# Steps and the adatom diffusion length: how far a terrace departs from $F\tau$

An adatom on a terrace can hop or desorb. Its diffusion length $x_s=\sqrt{D\tau}$ combines the diffusion coefficient $D$ with the mean residence time $\tau$ before desorption. For nearest-neighbour hopping on a square lattice of spacing $a$,

$$x_s=\frac a2\exp\!\left(\frac{E_{\rm des}-E_{\rm diff}}{2k_BT}\right),\qquad n_\infty=F\tau .$$

Here $n_\infty$ is the steady adatom density per area on a terrace without steps or islands, and $F$ is the number of atoms adsorbed per area and time. Thus $F$ is the arriving flux times the probability of adsorption. It is not the flux built into the crystal: on a surface without steps or islands nothing is built in, and in the steady state every adsorbed atom desorbs again.

The assumption examined here is the absence of steps. It leaves the formula for $x_s$ untouched, but it fixes the density. Steps at a spacing $L$ much larger than $x_s$ change the mean density by a first correction proportional to $2x_s/L$.

## The model and its conventions

The setting is silicon on Si(001) near 1300 K, represented by a square-lattice model with these premises:

- Adatoms neither interact nor block one another, and no islands form.
- The total hop rate, summed over the four directions, is $\Gamma=\nu e^{-E_{\rm diff}/k_BT}$. Each direction has the rate $\Gamma/4$.
- The desorption rate is $1/\tau=\nu e^{-E_{\rm des}/k_BT}$, with the same prefactor $\nu$.
- Steps are straight, parallel to a lattice axis, one layer high and equally spaced by $L$.

The model parameters are assumed: $a$ = 0.4 nm, $\nu$ = 10¹³ s⁻¹, $E_{\rm des}$ = 3.0 eV and $E_{\rm diff}$ = 1.0 eV. All numerical results below belong to this model.

## From hops to a length

Before each event the adatom chooses between hopping, with rate $\Gamma$, and desorbing, with rate $1/\tau$. The probability that exactly $m$ hops precede desorption is therefore

$$P_m=\frac{1}{1+\Gamma\tau}\left(\frac{\Gamma\tau}{1+\Gamma\tau}\right)^m .$$

Its mean is $\langle m\rangle=\Gamma\tau$. Successive hops have independent directions, so the cross terms in the squared displacement average to zero. Each hop contributes $a^2$, and

$$\langle r^2\rangle=a^2\Gamma\tau .$$

In two dimensions the diffusion coefficient is defined by $\langle r^2(t)\rangle=4Dt$. Since $\langle r^2(t)\rangle=a^2\Gamma t$, it follows that $D=\Gamma a^2/4$. The prefactors cancel in the product with $\tau$:

$$D\tau=\frac{a^2}{4}\,\Gamma\tau=\frac{a^2}{4}\exp\!\left(\frac{E_{\rm des}-E_{\rm diff}}{k_BT}\right).$$

The square root is the stated $x_s$. The root-mean-square displacement before desorption is $2x_s$, because $\langle r^2\rangle=4D\tau$.

At 1300 K the model gives $\tau$ = 0.0427 s and $x_s$ = 1510 nm.

## Where the absence of steps enters

Let $x$ run perpendicular to the steps, and let the density $n$ depend on $x$ alone. Hops parallel to the steps then cancel in the balance of a site. The perpendicular hops give

$$\frac{\partial n}{\partial t}=F-\frac n\tau+\frac\Gamma4\left[n(x+a)+n(x-a)-2n(x)\right].$$

For a density that varies slowly over one spacing, the Taylor expansion of the bracket begins with $a^2n''$. To this order,

$$\frac{\partial n}{\partial t}=F-\frac n\tau+D\,n''.$$

Without steps, nothing distinguishes one position from another. The density is uniform, $n''=0$, and the steady state is $n=F\tau$. This is the point at which the assumption enters: it removes the diffusion term. The values of $D$ and $\tau$ come from events on the terrace and do not use it.

A step breaks the uniformity because it exchanges atoms with the terrace. Let this exchange be fast enough to hold the adatom density beside the step at its equilibrium value $n_{\rm eq}$. The terrace far from the step still tends to $F\tau$. The difference

$$\Delta=F\tau-n_{\rm eq}$$

drives the correction. For $\Delta>0$ steps take up atoms and the crystal grows. For $\Delta<0$ steps release atoms and the crystal sublimes.

## The density on a terrace with steps

Put the terrace between $x=-L/2$ and $x=L/2$, and first take the steps as stationary. Dividing the steady balance by $D$ and using $D\tau=x_s^2$ gives

$$n''-\frac{n-F\tau}{x_s^2}=0,\qquad n(\pm L/2)=n_{\rm eq}.$$

The deviation $n-F\tau$ is a combination of $\cosh(x/x_s)$ and $\sinh(x/x_s)$. Equal values at the two edges remove the $\sinh$ term, and the edge value fixes the remaining coefficient:

$$n(x)=F\tau-\Delta\,\frac{\cosh(x/x_s)}{\cosh(L/2x_s)} .$$

To average over the terrace, use

$$\frac1L\int_{-L/2}^{L/2}\cosh\frac{x}{x_s}\,dx=\frac{2x_s}{L}\sinh\frac{L}{2x_s}.$$

The mean density is therefore

$$\bar n=F\tau-\Delta\,\frac{2x_s}{L}\tanh\frac{L}{2x_s}.$$

For $L\gg x_s$ the hyperbolic tangent tends to one. The first correction is

$$\boxed{\;\bar n\simeq F\tau-\frac{2x_s}{L}\left(F\tau-n_{\rm eq}\right)\;}$$

Relative to $F\tau$, the density is lowered by the fraction

$$\eta=\frac{2x_s}{L}\left(1-\frac{n_{\rm eq}}{F\tau}\right).$$

The first correction overstates the full one. Dividing the two expressions gives

$$\coth\frac{L}{2x_s}-1=\frac{2}{e^{L/x_s}-1},$$

which is the fraction by which the magnitude of the full correction is exceeded. On wide terraces this error falls exponentially with $L/x_s$, whereas the correction itself falls as $1/L$.

Replacing the hyperbolic tangent by one turns the full correction into the first correction. Both are plotted against $L/x_s$ as the reduction $F\tau-\bar n$ divided by $\Delta$, so no other parameter has to be fixed. The curves merge on wide terraces, while on narrow ones the first correction keeps rising as $1/L$ and the full correction levels off at one, where $\bar n$ approaches $n_{\rm eq}$.

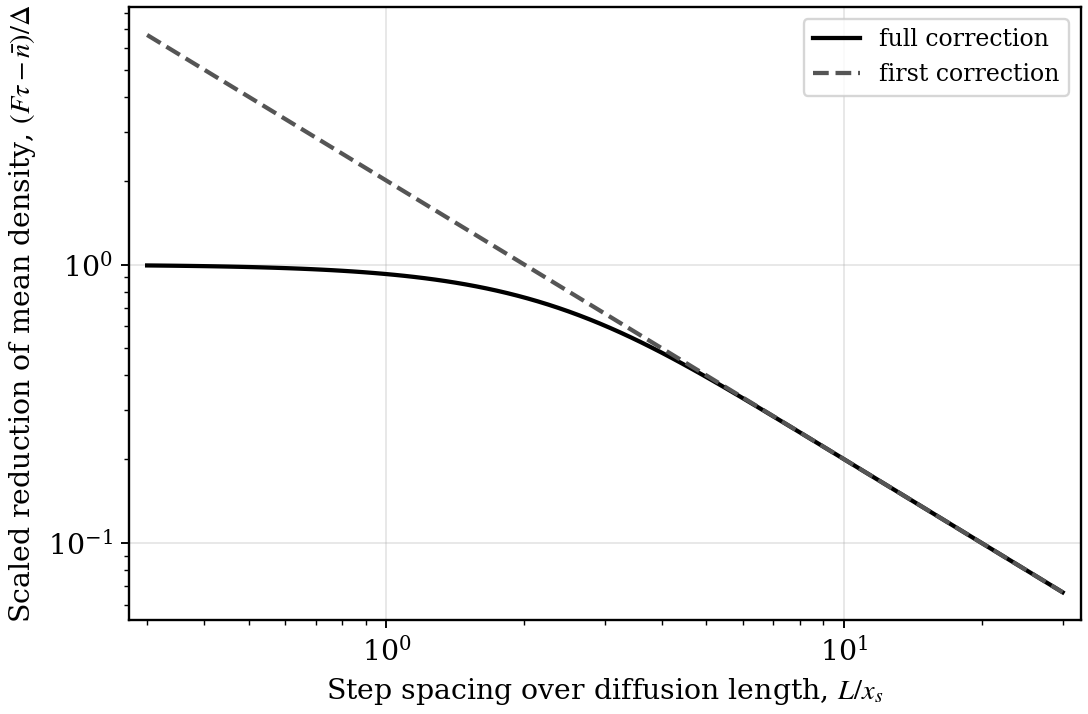

## Why the factor is twice the diffusion length

Consider an adatom that lands a distance $y$ from an isolated step and is captured if it reaches the step. Let $P(y)$ be the probability that it arrives before desorbing. Conditioning on the next hop or desorption and taking the same slow-variation limit gives $x_s^2P''=P$. With $P(0)=1$ and $P$ bounded far away,

$$P(y)=e^{-y/x_s},\qquad \int_0^\infty P(y)\,dy=x_s .$$

Per unit length, one side of the step thus captures as many landing atoms as fall on a strip of width $x_s$. A terrace has two edges, which gives the width $2x_s$.

The step also emits atoms. Without an incoming flux, its emission maintains the profile $n_{\rm eq}e^{-y/x_s}$. Desorption from this profile removes $n_{\rm eq}x_s/\tau$ atoms per unit step length and time. The net uptake from one side of a wide terrace is

$$J=Fx_s-\frac{n_{\rm eq}x_s}{\tau}=\frac{x_s}{\tau}\Delta .$$

Two such currents leave each terrace. The terrace balance $FL=\bar nL/\tau+2J$ reproduces the boxed result. It also gives $\eta$ a second meaning: $2J/(FL)=\eta$ is the net fraction of the adsorbed flux that is incorporated at steps.

## How large the correction is near the stated temperature

Take an adsorbed flux $F$ = 10¹⁴ cm⁻² s⁻¹ and a step spacing $L$ = 20000 nm. The equilibrium density beside a step is assumed to be $n_{\rm eq}$ = 10¹² cm⁻². The calculation proceeds as follows:

1. The step-free density is $F\tau$ = 4.27 × 10¹² cm⁻².
2. The driving difference is $\Delta$ = 3.27 × 10¹² cm⁻². It is positive, so the steps take up atoms.
3. The geometric factor is $2x_s/L$ = 0.151.
4. The first correction to the mean density is −4.92 × 10¹¹ cm⁻².
5. The mean density becomes 3.78 × 10¹² cm⁻², which is 11.5 percent below $F\tau$.

The same fraction of the adsorbed flux is incorporated. The remainder desorbs.

The next table keeps the temperature, flux and equilibrium density fixed and changes the step spacing. Both reductions are given relative to $F\tau$. The last column is the excess of the first correction over the full correction.

| $L$ (nm) | First correction (%) | Full correction (%) | Excess (%) |
|---:|---:|---:|---:|
| 4000 | 57.7 | 50.1 | 15.1 |
| 8000 | 28.8 | 28.5 | 0.991 |
| 20000 | 11.5 | 11.5 | 3.41 × 10⁻⁴ |

Temperature changes the geometric factor through the exponential in $x_s$. Cooling from 1300 K to 1280 K multiplies $x_s$, and hence $2x_s/L$, by 1.15. The second factor in $\eta$ must be evaluated separately, because both $\tau$ and $n_{\rm eq}$ can change with temperature.

## When steps are close together

For $L\ll x_s$ the wide-terrace expansion no longer applies, but the full mean density does. With $u=L/(2x_s)$,

$$1-\frac{\tanh u}{u}=\frac{u^2}{3}+O(u^4).$$

Inserting this expansion gives

$$\bar n\simeq n_{\rm eq}+\Delta\frac{L^2}{12x_s^2}
=n_{\rm eq}+\left(F-\frac{n_{\rm eq}}{\tau}\right)\frac{L^2}{12D}.$$

The density now starts from the value set by the steps. The step-free value $F\tau$ has ceased to be the leading term. The ratio $L/x_s$ therefore decides which expansion to use:

- For $L\gg x_s$, start from $F\tau$ and subtract the strips beside the steps.
- For $L\ll x_s$, start from $n_{\rm eq}$ and add the small rise between the steps.
- For comparable lengths, use the full expression with $\tanh(L/2x_s)$.

## Two conditions at the steps

### Exchange at a finite rate

The boundary condition $n=n_{\rm eq}$ assumes fast exchange. For a finite exchange coefficient $\kappa$, the current into either step is $\kappa(n_{\rm edge}-n_{\rm eq})$. It equals the diffusion current that reaches the edge. Define the attachment length $\ell=D/\kappa$. At the right edge,

$$-\ell\,n'(L/2)=n(L/2)-n_{\rm eq}.$$

The same even solution now has a different coefficient, and its mean is

$$\bar n=F\tau-\Delta\frac{2x_s}{L}
\frac{\tanh(L/2x_s)}{1+(\ell/x_s)\tanh(L/2x_s)} .$$

On a wide terrace, finite exchange multiplies the first correction by $1/(1+\ell/x_s)$. For an assumed $\ell$ = 500 nm this factor is 0.751. The reduction relative to $F\tau$ is then 8.66 percent instead of 11.5 percent.

### Steps that move

Return to fast exchange. In a growing train all steps advance in the same direction with speed $v$. In the frame moving with the train, the steady balance contains the additional term $vn'$:

$$Dn''+vn'-\frac n\tau+F=0 .$$

Let $p=vx_s/D$. Ahead of a step and behind it, the deviation from $F\tau$ decays over the lengths $x_+$ and $x_-$:

$$\frac{x_s}{x_\pm}=\sqrt{1+\frac{p^2}{4}}\pm\frac p2 .$$

The two right-hand sides have the product one. Consequently,

$$x_++x_-=2x_s\sqrt{1+\frac{p^2}{4}} .$$

The terms linear in $p$ cancel in the terrace average. To find $p$, note that each incorporated atom fills the area $a^2$. The two diffusion currents at a step give

$$v=a^2D\Delta\left(\frac1{x_+}+\frac1{x_-}\right),
\qquad p=2a^2\Delta\sqrt{1+\frac{p^2}{4}} .$$

For $a^2|\Delta|<1$ the solution of this equation yields

$$\sqrt{1+\frac{p^2}{4}}=\frac{1}{\sqrt{1-(a^2\Delta)^2}} .$$

This is the factor by which step motion enlarges the first correction on wide terraces. In the setting above the speed is 369 nm/s, and the enlargement is 0.00137 percent of the correction. The stationary-step calculation is thus sufficient for the stated percentages.

## Choosing a terrace width

The first correction can be inverted for a required tolerance. If the mean density is to lie a fraction $\eta$ below $F\tau$, with $\Delta>0$, then

$$L=\frac{2x_s}{\eta}\left(1-\frac{n_{\rm eq}}{F\tau}\right).$$

For a reduction of 5 percent, the model at 1300 K requires $L$ = 4.61 × 10⁴ nm. Larger spacings bring the mean density closer to $F\tau$. The flux also matters: at $F=n_{\rm eq}/\tau$ = 2.34 × 10¹³ cm⁻² s⁻¹ the correction vanishes for every spacing, because the steps and the terrace then favour the same density.

The diffusion length thus has two roles. It measures how far an adatom travels before desorption, and it sets the width of the strip in which a step alters the density. The result $n=F\tau$ describes the terrace outside those strips; its mean over a wide terrace acquires the correction $-2x_s\Delta/L$.